# What noise exponent follows from border traps whose density falls exponentially with depth?

**Question.** I am modelling an Al₂O₃ gate oxide on an InGaAs channel. Electrons tunnel between the channel and border traps in the oxide. With a uniform trap density I get trapped-electron number noise proportional to $1/f$. Now I want an interface-rich profile, $N(x)=N_0e^{\eta x}$ with $\eta<0$ and $x$ measured from the interface into the oxide. How does the exponent change, what is the prefactor, and which values of $\eta$ are allowed?

---

**Answer.** Let $\kappa$ be the decay constant of the channel wave function in the oxide, $\tau_0$ the exchange time at $x=0$, and

$$a=\frac{\eta}{2\kappa},\qquad |a|<1 .$$

For frequencies well inside the range of exchange times spanned by the traps,

$$S_n(f)=\frac{k_BT\,A\,N_0}{2\kappa f}\;\frac{(2\pi f\tau_0)^{-a}}{\cos(\pi a/2)}\;\propto\; f^{-(1+a)} .$$

The first factor is the uniform-density result at $N_0$. An interface-rich profile has $a<0$, so its exponent $1+a$ is smaller than 1. The derivation follows.

## Premises and conventions

1. $N(x)$ is the number of traps per volume and per energy. It is independent of energy, and the trap energies are taken to extend far beyond the thermal window on both sides of the Fermi level.
2. The traps occupy $0\le x\le d$ under a gate of area $A$. Each holds zero or one electron, without a degeneracy factor, and the traps are statistically independent.
3. The channel is an electron reservoir at temperature $T$ with a fixed Fermi level $E_F$. Exchange is elastic tunnelling.
4. The channel wave function decays as $e^{-\kappa x}$ in the oxide. The tunnelling rate is proportional to its square, so
$$\Gamma(x)=\frac{1}{\tau(x)},\qquad \tau(x)=\tau_0e^{2\kappa x},$$
with $\kappa$ and $\tau_0$ independent of energy.
5. Spectra are one-sided. For a stationary fluctuation with autocovariance $C(t)$,
$$S(f)=4\int_0^\infty C(t)\cos(\omega t)\,dt,\qquad \omega=2\pi f .$$

The quantity $S_n$ is the spectrum of the total number of trapped electrons, averaged over the random placement of the traps.

## Step 1: one trap

Let $F$ be the Fermi function of the channel at the trap energy $E$,

$$F=\frac{1}{1+e^{(E-E_F)/k_BT}} .$$

An empty trap can be filled from an occupied channel state, so the capture rate is $\Gamma F$. A filled trap can empty into a vacant channel state, so the emission rate is $\Gamma(1-F)$. The probability $p$ that the trap is filled obeys

$$\frac{dp}{dt}=\Gamma F(1-p)-\Gamma(1-F)p=\Gamma(F-p).$$

The terms in $Fp$ cancel, which makes the relaxation rate $\Gamma$ independent of the trap energy. The solution is

$$p(t)=F+[p(0)-F]e^{-\Gamma t}.$$

The occupancy $m(t)$ is 0 or 1. The product $m(0)m(t)$ is nonzero when the trap is filled at both times. The trap is filled at time 0 with probability $F$, and given this, it is filled at $t$ with probability $F+(1-F)e^{-\Gamma t}$. Hence

$$C(t)=F\left[F+(1-F)e^{-\Gamma t}\right]-F^2=F(1-F)e^{-t/\tau}.$$

The cosine integral is the real part of an exponential integral:

$$\int_0^\infty e^{-t/\tau}\cos(\omega t)\,dt=\mathrm{Re}\,\frac{1}{1/\tau-i\omega}=\frac{\tau}{1+\omega^2\tau^2}.$$

One trap therefore contributes

$$S_1(f)=4F(1-F)\frac{\tau}{1+\omega^2\tau^2}.$$

Integrating this over $f$ from 0 to infinity returns $F(1-F)$, the variance of a single occupancy, as the one-sided convention requires.

## Step 2: sum over energy

Covariances between different traps vanish by independence, so their spectra add. A slice of thickness $dx$ and energy width $dE$ contains on average $N(x)A\,dx\,dE$ traps. Since $\tau$ does not depend on $E$, the energy integral involves $F(1-F)$ alone. Differentiating the Fermi function gives

$$F(1-F)=-k_BT\frac{dF}{dE},$$

and $F$ falls from 1 to 0 across the energy range. Therefore

$$\int_{-\infty}^{\infty}F(1-F)\,dE=k_BT .$$

The number noise becomes a depth integral:

$$S_n(f)=4k_BT\,A\int_0^d N(x)\frac{\tau(x)}{1+\omega^2\tau(x)^2}\,dx .$$

## Step 3: from depth to exchange time

From $\tau=\tau_0e^{2\kappa x}$ it follows that

$$dx=\frac{d\tau}{2\kappa\tau},\qquad e^{\eta x}=\left(\frac{\tau}{\tau_0}\right)^{\eta/(2\kappa)}=\left(\frac{\tau}{\tau_0}\right)^a .$$

The exponential density in depth is thus a power law in exchange time. The factor $1/\tau$ from $dx$ cancels the $\tau$ in the numerator of the Lorentzian:

$$S_n(f)=\frac{2k_BT\,A\,N_0}{\kappa}\int_{\tau_0}^{\tau_d}\left(\frac{\tau}{\tau_0}\right)^a\frac{d\tau}{1+\omega^2\tau^2},\qquad \tau_d=\tau_0e^{2\kappa d}.$$

Now put $u=\omega\tau$, with limits $u_0=\omega\tau_0$ and $u_d=\omega\tau_d$. The differential supplies $1/\omega$ and the power supplies $(\omega\tau_0)^{-a}$:

$$S_n(f)=\frac{2k_BT\,A\,N_0}{\kappa\,\omega}\,(\omega\tau_0)^{-a}\int_{u_0}^{u_d}\frac{u^a}{1+u^2}\,du .$$

This expression is still exact within the premises, for any real $a$.

## Step 4: the integral over all exchange times

Inside the frequency window $u_0\ll1\ll u_d$, extend the limits to 0 and $\infty$. Near zero the integrand behaves as $u^a$, which is integrable if $a>-1$. At large $u$ it behaves as $u^{a-2}$, which is integrable if $a<1$. The two conditions together are $|a|<1$.

Substitute $v=u^2/(1+u^2)$. Then

$$u=\left(\frac{v}{1-v}\right)^{1/2},\qquad \frac{1}{1+u^2}=1-v,\qquad du=\frac12v^{-1/2}(1-v)^{-3/2}dv,$$

and the integral becomes a beta function:

$$\int_0^\infty\frac{u^a}{1+u^2}\,du=\frac12\int_0^1v^{(a-1)/2}(1-v)^{-(1+a)/2}\,dv=\frac12\,\Gamma_{\!E}\!\left(\frac{1+a}{2}\right)\Gamma_{\!E}\!\left(\frac{1-a}{2}\right).$$

Here $\Gamma_{\!E}$ denotes Euler's gamma function, to keep it apart from the rate $\Gamma$. The two arguments sum to 1, so the reflection formula $\Gamma_{\!E}(z)\Gamma_{\!E}(1-z)=\pi/\sin(\pi z)$ applies with $z=(1+a)/2$:

$$\int_0^\infty\frac{u^a}{1+u^2}\,du=\frac{\pi}{2\sin[\pi(1+a)/2]}=\frac{\pi}{2\cos(\pi a/2)} .$$

## Step 5: the spectrum

For a uniform density, $a=0$ and the integral is $\pi/2$. With $\omega=2\pi f$,

$$S_{\rm uni}(f)=\frac{2k_BT\,A\,N_0}{\kappa\,\omega}\,\frac{\pi}{2}=\frac{k_BT\,A\,N_0}{2\kappa f}.$$

For the exponential profile, the remaining factors give

$$\boxed{S_n(f)=S_{\rm uni}(f)\,\frac{(2\pi f\tau_0)^{-a}}{\cos(\pi a/2)},\qquad a=\frac{\eta}{2\kappa},\quad |a|<1}$$

The frequency enters as $f^{-1}f^{-a}$, so

$$-\frac{d\ln S_n}{d\ln f}=1+a=1+\frac{\eta}{2\kappa}.$$

Conversely, a spectrum with exponent $\gamma$ between 0 and 2 corresponds within this model to $\eta=2\kappa(\gamma-1)$. The exponent fixes the ratio $\eta/\kappa$; obtaining $\eta$ itself requires $\kappa$.

## Step 6: how much the finite trap layer changes

The extension of the limits added two positive pieces. Replacing $1/(1+u^2)$ by 1 in the lower piece and by $1/u^2$ in the upper piece bounds them:

$$\int_0^{u_0}\frac{u^a\,du}{1+u^2}<\frac{u_0^{1+a}}{1+a},\qquad \int_{u_d}^{\infty}\frac{u^a\,du}{1+u^2}<\frac{u_d^{a-1}}{1-a}.$$

Dividing by the full integral shows that the finite-layer spectrum equals the boxed result times $1-\delta$, where

$$0<\delta<\frac{2\cos(\pi a/2)}{\pi}\left[\frac{u_0^{1+a}}{1+a}+\frac{u_d^{a-1}}{1-a}\right].$$

Both terms vanish in the limit $u_0\to0$, $u_d\to\infty$ at fixed $|a|<1$. For an interface-rich profile, the first term decreases more slowly as $u_0\to0$ than it does for a uniform density, because $1+a<1$.

## Which depth the noise reports

Define the depth at which $\omega\tau=1$:

$$x_\omega=\frac{1}{2\kappa}\ln\frac{1}{\omega\tau_0}.$$

Then $N(x_\omega)=N_0(\omega\tau_0)^{-a}$, and the result takes the form

$$S_n(f)=\frac{k_BT\,A\,N(x_\omega)}{2\kappa f\cos(\pi a/2)} .$$

Lowering the frequency increases $x_\omega$. With $\eta<0$, the density there is smaller, so the noise rises more slowly than $1/f$ toward low frequency.

The largest contribution per unit depth lies slightly to one side of $x_\omega$ when $a$ is small. Since $dx\propto du/u$, that contribution is proportional to $u^{1+a}/(1+u^2)$. Its logarithmic derivative vanishes when

$$1+a-\frac{2u^2}{1+u^2}=0\quad\Longrightarrow\quad u^2=\frac{1+a}{1-a},$$

and the corresponding depth is

$$x_{\rm max}=x_\omega+\frac{1}{4\kappa}\ln\frac{1+a}{1-a}.$$

For $a<0$ the added term is negative: the higher density near the interface pulls the maximum toward it.

## What happens for a steeper interface-rich profile

Let the trap layer extend to infinite depth and write $t=\tau/\tau_0$. The integral in Step 3 is then

$$\tau_0\int_1^\infty\frac{t^a}{1+u_0^2t^2}\,dt .$$

For $a<-1$, its integrand increases to $t^a$ as $u_0\to0$. By monotone convergence, the integral tends to $\tau_0/(-a-1)$, and the spectrum approaches a constant:

$$S_n(f\to0)=\frac{4k_BT\,A\,N_0\tau_0}{-\eta-2\kappa},\qquad \eta<-2\kappa .$$

At $a=-1$ the integral is $(\tau_0/2)\ln(1+1/u_0^2)$, so the spectrum grows logarithmically as the frequency falls. The power law with exponent $1+a$ therefore gives way to a white spectrum when the density drops faster with depth than the tunnelling rate.

## Numerical illustration

Take a model gate stack of the Al₂O₃-on-InGaAs kind at 300 K, with gate width 1000 nm and length 100 nm. The trap layer has an assumed thickness $d=$ 5 nm. The other assumed parameters are:

- interface trap density $N_0=$ 10²⁰ cm⁻³ eV⁻¹
- profile constant $\eta=$ −2 nm⁻¹
- wave-function decay constant $\kappa=$ 4 nm⁻¹
- exchange time at the interface $\tau_0=$ 10⁻¹⁰ s

These give $a=$ −0.25 and a noise exponent $1+a=$ 0.75. The formulas above yield:

| Frequency (Hz) | $S_{\rm uni}$ (Hz⁻¹) | $S_n/S_{\rm uni}$ | $S_n$ (Hz⁻¹) | $x_{\rm max}$ (nm) |
|---|---|---|---|---|
| 10 | 3.23 | 0.00964 | 0.0311 | 2.33 |
| 1000 | 0.0323 | 0.0305 | 9.85 × 10⁻⁴ | 1.75 |

The bound on the relative correction $\delta$ is 5.5 × 10⁻⁷ at the lower frequency and 1.8 × 10⁻⁵ at the higher one. Direct numerical integration of the finite depth integral from Step 2 gives 0.0311 Hz⁻¹ and 9.85 × 10⁻⁴ Hz⁻¹. The exponent between these two directly integrated values is 0.750, in agreement with $1+\eta/(2\kappa)$. These values belong to the model stack with its assumed parameters.

Frequency $f$ is varied in the plot of the directly integrated noise $S_n$ for four profile constants $\eta$, with $T=$ 300 K, $N_0=$ 10²⁰ cm⁻³ eV⁻¹, $\kappa=$ 4 nm⁻¹, $\tau_0=$ 10⁻¹⁰ s, $d=$ 5 nm and the gate area held fixed. Toward low frequency, the noise rises less steeply as the profile becomes more interface-rich. For the steepest profile, which has $\eta<-2\kappa$, it levels off to a white spectrum.

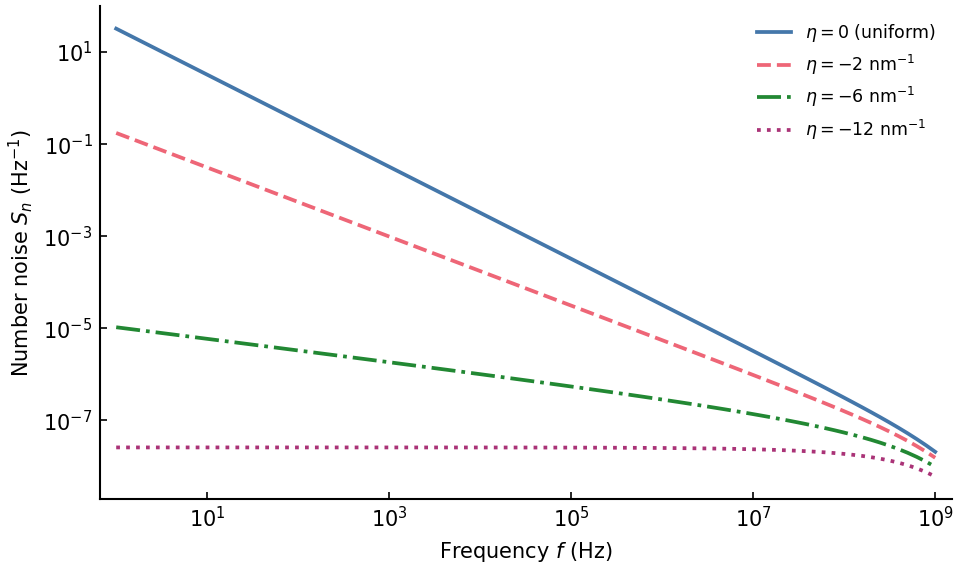

